Boson-assisted coherent motion in the Edwards model: square lattice with plaquette loops

1. Model and conventions

I take one carrier on an L × L square lattice with periodic boundaries, L even and L ≥ 6. The Edwards Hamiltonian is

H = −t_f Σ c†_j c_i − t_b Σ c†_j c_i (b†_i + b_j) + Ω Σ_i b†_i b_i.

The hopping sums run over directed nearest-neighbour bonds i → j, so each bond enters once in each direction. The operators b_i are bosonic, and t_b and Ω are positive. I set t_f = 0. Every hop then changes the boson background in one of two ways:

creation: the carrier leaves i and a boson appears at i;
absorption: the carrier arrives at j and a boson present at j disappears.

The adjoint of the term for i → j is c†_i c_j (b†_j + b_i), which is the term for j → i. H is therefore Hermitian.

I write H = ΩN + V, where N is the total boson number and V is the t_b term. The state |r⟩ has the carrier at r and no bosons. Wavevectors are in units of the inverse lattice constant until the mass is needed. The question is how |r⟩ acquires a dispersion when each hop disturbs the background.

2. A symmetry before any expansion

Both colours of the chessboard are preserved by the periodic boundaries because L is even. Let Q = (π, π) and let

U = exp(iQ·r) (−1)^N,

with r the carrier position. A hop moves the carrier to the other sublattice, which changes the sign of the first factor. It also changes N by one, which changes the sign of the second. The two signs cancel, so U commutes with H.

Let T_e translate carrier and bosons together by a unit vector e. Then T_e U = −U T_e, because exp(iQ·e) = −1 and N is unaffected. U thus maps a state of total wavevector k to one of wavevector k + Q with the same energy:

E(k + Q) = E(k).

This holds for every t_b at t_f = 0. In one dimension the same argument gives E(k + π) = E(k).

3. Reduction to an equation for E(k)

H commutes with joint translations, so I work at fixed total wavevector k. The boson-free part of this sector is one-dimensional and is spanned by

|k⟩ = L⁻¹ Σ_r exp(ik·r) |r⟩.

Let P_0 = |k⟩⟨k| and let Q_0 be the projector on the states with N ≥ 1. Since V changes N by one, ⟨k|H|k⟩ = 0. For ψ = α|k⟩ + φ, with φ in the Q_0 space, the Schrödinger equation splits into

E α = ⟨k|V|φ⟩,
(E − Q_0 H Q_0) φ = α V|k⟩.

I solve the second line for φ, insert it in the first, and divide by α ≠ 0:

E = F(k, E), F(k, E) = ⟨k| V (E − Q_0 H Q_0)⁻¹ V |k⟩.

With G = Q_0 (E − ΩN)⁻¹ Q_0, the geometric series for the inverse gives

F = Σ_{n≥2} ⟨k| V (G V)ⁿ⁻¹ |k⟩.

Boson operators grow as √N, while G falls as 1/N. On the finite lattice VG is therefore bounded, with a norm proportional to t_b, for E near 0. The series converges for small enough t_b. I follow the solution that starts at E = 0 when t_b = 0.

Each term is a sum over walks of n hops. A walk starts with no bosons, ends with no bosons, and has N ≥ 1 at all intermediate times. As many bosons are created as absorbed, so n is even. By translation invariance

F(k, E) = Σ_d exp(−ik·d) A_d(E),

where A_d is the summed amplitude of walks with net displacement d. The term d = 0 does not depend on k. The task is to find the shortest walks with d ≠ 0.

4. Two and four hops lead back

Label the carrier positions s_0, s_1, s_2, and so on. Positions with even label lie on the sublattice of s_0, and those with odd label lie on the other. The hop s_(n−1) → s_n either creates at s_(n−1) or absorbs at s_n.

Two hops: the first creates a boson at s_0 and the second must absorb it. The carrier is then at s_0, so d = 0.

Four hops: N must run through 0, 1, 2, 1, 0, because a middle value of 0 is excluded. The bosons sit at s_0 and s_1, on opposite sublattices. The third hop absorbs at s_3, an odd position, so s_3 = s_1. The fourth absorbs the remaining boson, so s_4 = s_0. Again d = 0.

5. Six hops

After two hops N = 2, since N is then even and must not vanish. The same argument from the other end gives N = 2 after four hops. After three hops N is 1 or 3.

Case N = 1 after three hops. The third hop absorbs at an odd position, so s_3 = s_1 and the boson at s_0 remains. The fourth hop leaves s_1 and creates a boson there. The fifth absorbs at an odd position, so s_5 = s_1. The last absorbs the boson at s_0. The carrier returns, d = 0.

Case N = 3 after three hops. Bosons have been created at s_0, s_1 and s_2. The last three hops absorb them at s_4, s_5 and s_6, in that order. Matching sublattices gives

s_5 = s_1, and s_4, s_6 are s_0, s_2 in some order.

If s_6 = s_0 the carrier returns. A displacement therefore requires

s_2 ≠ s_0, s_4 = s_0, s_6 = s_2.

The complete walk is then

s_0 → s_1 → s_2 → s_3 → s_0 → s_1 → s_2.

Its bonds exist exactly when s_1 and s_3 are both nearest neighbours of both s_0 and s_2. There is no further condition; in particular s_3 may equal s_1. Conversely, each such choice of s_1 and s_3 gives an allowed walk, with three creations followed by three absorptions.

Let m_d be the number of common neighbours of two sites separated by d. The two intermediate sites are chosen independently, so the number of translating six-hop walks is

m_d².

6. Amplitude of one walk

The bosons of a translating walk sit on three different sites. Each site goes from zero bosons to one and back, so each boson matrix element is 1. Each hop contributes −t_b. The five intermediate states have N = 1, 2, 3, 2, 1. At E = 0 the amplitude is

(−t_b)⁶ / [(−1)(−2)(−3)(−2)(−1) Ω⁵] = −t_b⁶/(12 Ω⁵).

The numerator is positive and the denominator contains five negative factors, so the amplitude is negative. I define

t₂ = t_b⁶/(12 Ω⁵),

and obtain A_d = −m_d² t₂ for d ≠ 0 at leading order.

7. The amplitude is the hopping in E(k)

The equation E = F(k, E) has E on both sides, so I check that this does not alter the leading dispersion. Write F = S(E) + T(k, E), where S collects the walks with d = 0 and T those with d ≠ 0. Sections 4 and 5 show that S starts at order t_b² and T at order t_b⁶.

Let E_c be the k-independent solution of E_c = S(E_c) that starts at zero. It is of order t_b². Subtraction gives

E − E_c = [S(E) − S(E_c)] + T(k, E).

The bracket equals (E − E_c) times a factor of order t_b². Replacing E by 0 in T changes T at relative order t_b². Hence

E(k) = E_c + T₆(k) + O(t_b⁸),

where T₆(k) is the six-hop part of T at E = 0. The leading part of E_c comes from the four two-hop walks, one per neighbour:

E_c = −4 t_b²/Ω + O(t_b⁴).

8. The chain as a special case

On a chain, two sites separated by ±2 have one common neighbour. No other pair of distinct sites has any. So m = 1, and one walk leads from site 0 to site 2:

0 → 1 → 2 → 1 → 0 → 1 → 2.

The carrier goes forward twice, returns to fetch the first boson, and goes forward again to remove the other two. With the chain's own constant, the band is

E(k) = const − 2 t₂ cos 2k.

Its minima at k = 0 and k = π are degenerate, as section 2 requires. The six-hop translating walk is unique for each direction on the chain. The square lattice has more.

9. Counting on the square lattice

Two distinct sites have a common neighbour when their separation is a sum of two unit vectors.

Straight separation, (±2, 0) or (0, ±2): one common neighbour, m = 1, one walk.
Diagonal separation, (±1, ±1): two common neighbours, m = 2, four walks.

To see the four diagonal walks, label a plaquette A = (0,0), B = (1,0), C = (1,1), D = (0,1), and go from A to C. The intermediate sites s_1 and s_3 are each B or D.

Equal choices give the chain walk bent around a corner. For s_1 = s_3 = B:

carrier at B, bosons at A
carrier at C, bosons at A, B
carrier at B, bosons at A, B, C
carrier at A, bosons at B, C
carrier at B, boson at C
carrier at C, no bosons

Different choices give a closed plaquette loop. For s_1 = B and s_3 = D:

carrier at B, bosons at A
carrier at C, bosons at A, B
carrier at D, bosons at A, B, C
carrier at A, bosons at B, C
carrier at B, boson at C
carrier at C, no bosons

In the second list the carrier circles the plaquette one and a half times in one sense. The first three hops leave a trail of bosons and the next three remove it in the order in which it was laid. The choice s_1 = D, s_3 = B circles in the opposite sense. All four walks have the same sign and magnitude, so they add. The hopping amplitudes are

straight: −t₂,
diagonal: −4 t₂, half of it from closed loops.

10. The band

The four straight displacements sum to 2 cos 2k_x + 2 cos 2k_y, and the four diagonal ones to 4 cos k_x cos k_y. With the amplitudes above,

E(k) = E_c − 2 t₂ (cos 2k_x + cos 2k_y) − 16 t₂ cos k_x cos k_y + O(t_b⁸).

To find the extrema I set u = cos k_x and v = cos k_y and use cos 2k = 2 cos² k − 1:

E − E_c = 4 t₂ [1 − (u² + v² + 4uv)].

Since |u| ≤ 1 and |v| ≤ 1, the inner bracket satisfies u² + v² + 4uv ≤ 6. Equality requires u = v = ±1. The minima are thus at k = (0, 0) and (π, π), with E − E_c = −20 t₂.

For the other end I write u² + v² + 4uv = (u + v)² + 2uv ≥ −2. Equality requires u = −v = ±1. The maxima are at (π, 0) and (0, π), with E − E_c = 12 t₂. The leading-order bandwidth is

W = 32 t₂.

Near k = 0 the second derivative along either axis is 8 t₂ + 16 t₂ = 24 t₂, and the mixed derivative vanishes. With lattice constant a, the band mass is isotropic:

M = ħ²/(24 t₂ a²).

To isolate the plaquette loops, I drop the two loop walks from each diagonal amplitude. The diagonal term becomes −8 t₂ cos k_x cos k_y, and

(E − E_c) without loops = 4 t₂ [1 − (u + v)²].

This runs from −12 t₂ to 4 t₂, a width of 16 t₂. Its maximum is reached along the whole line u + v = 0, and its curvature at k = 0 is 16 t₂. The closed loops therefore double the bandwidth, reduce the mass to two thirds, and contract the line of maxima to the points (π, 0) and (0, π).

The band with closed loops starts lower at (0, 0) and rises higher at (π, 0), and it dips between (π, 0) and (0, π), where the band without them stays flat. The curves show the leading-order E − E_c in units of t₂, at t_f = 0, along straight lines from (0, 0) to (π, 0) and on to (0, π).

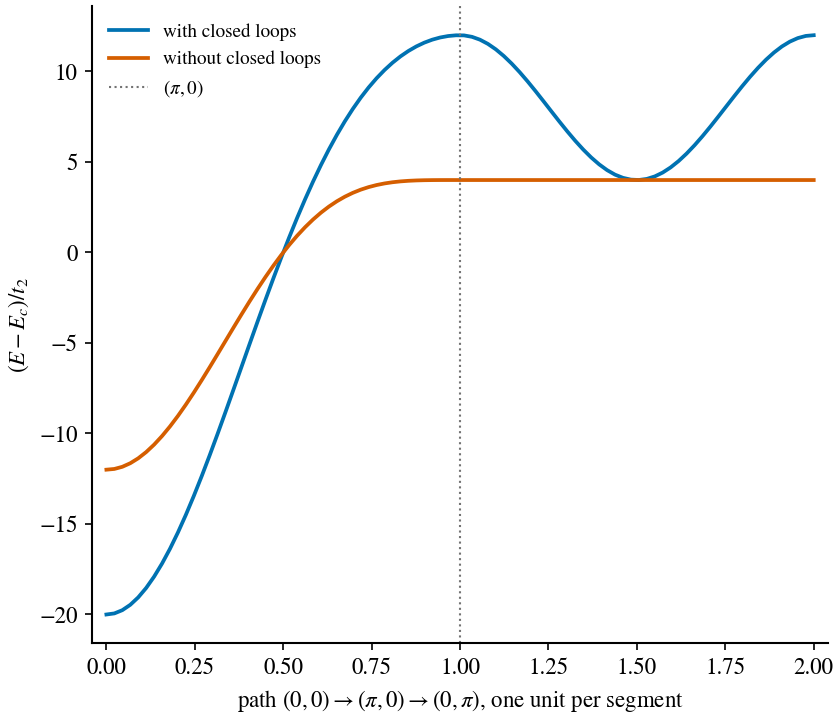

11. Numerical illustration

I take a model two-dimensional oxide channel with a square lattice and one carrier. Its parameters are assumed: boson energy Ω = 100 meV, boson-assisted hopping t_b = 10 meV, and lattice constant a = 0.4 nm. Direct hopping is absent, t_f = 0. All results below are leading-order values for this model.

The k-independent shift is −4 t_b²/Ω = −4.00 meV.

The elementary amplitude is t₂ = t_b⁶/(12 Ω⁵) = 8.33 × 10⁻⁹ eV. This is the magnitude of the straight hop by two sites. The diagonal hop across a plaquette has magnitude 4 t₂ = 3.33 × 10⁻⁸ eV.

The bandwidth is W = 32 t₂ = 2.67 × 10⁻⁷ eV. Without the closed loops it would be 1.33 × 10⁻⁷ eV.

The band mass is M = 2.38 × 10⁶ electron masses. Without the closed loops it would be 3.57 × 10⁶ electron masses.

The carrier in this model thus moves coherently although every single hop creates or absorbs a boson, and half of its bandwidth comes from walks around closed plaquettes.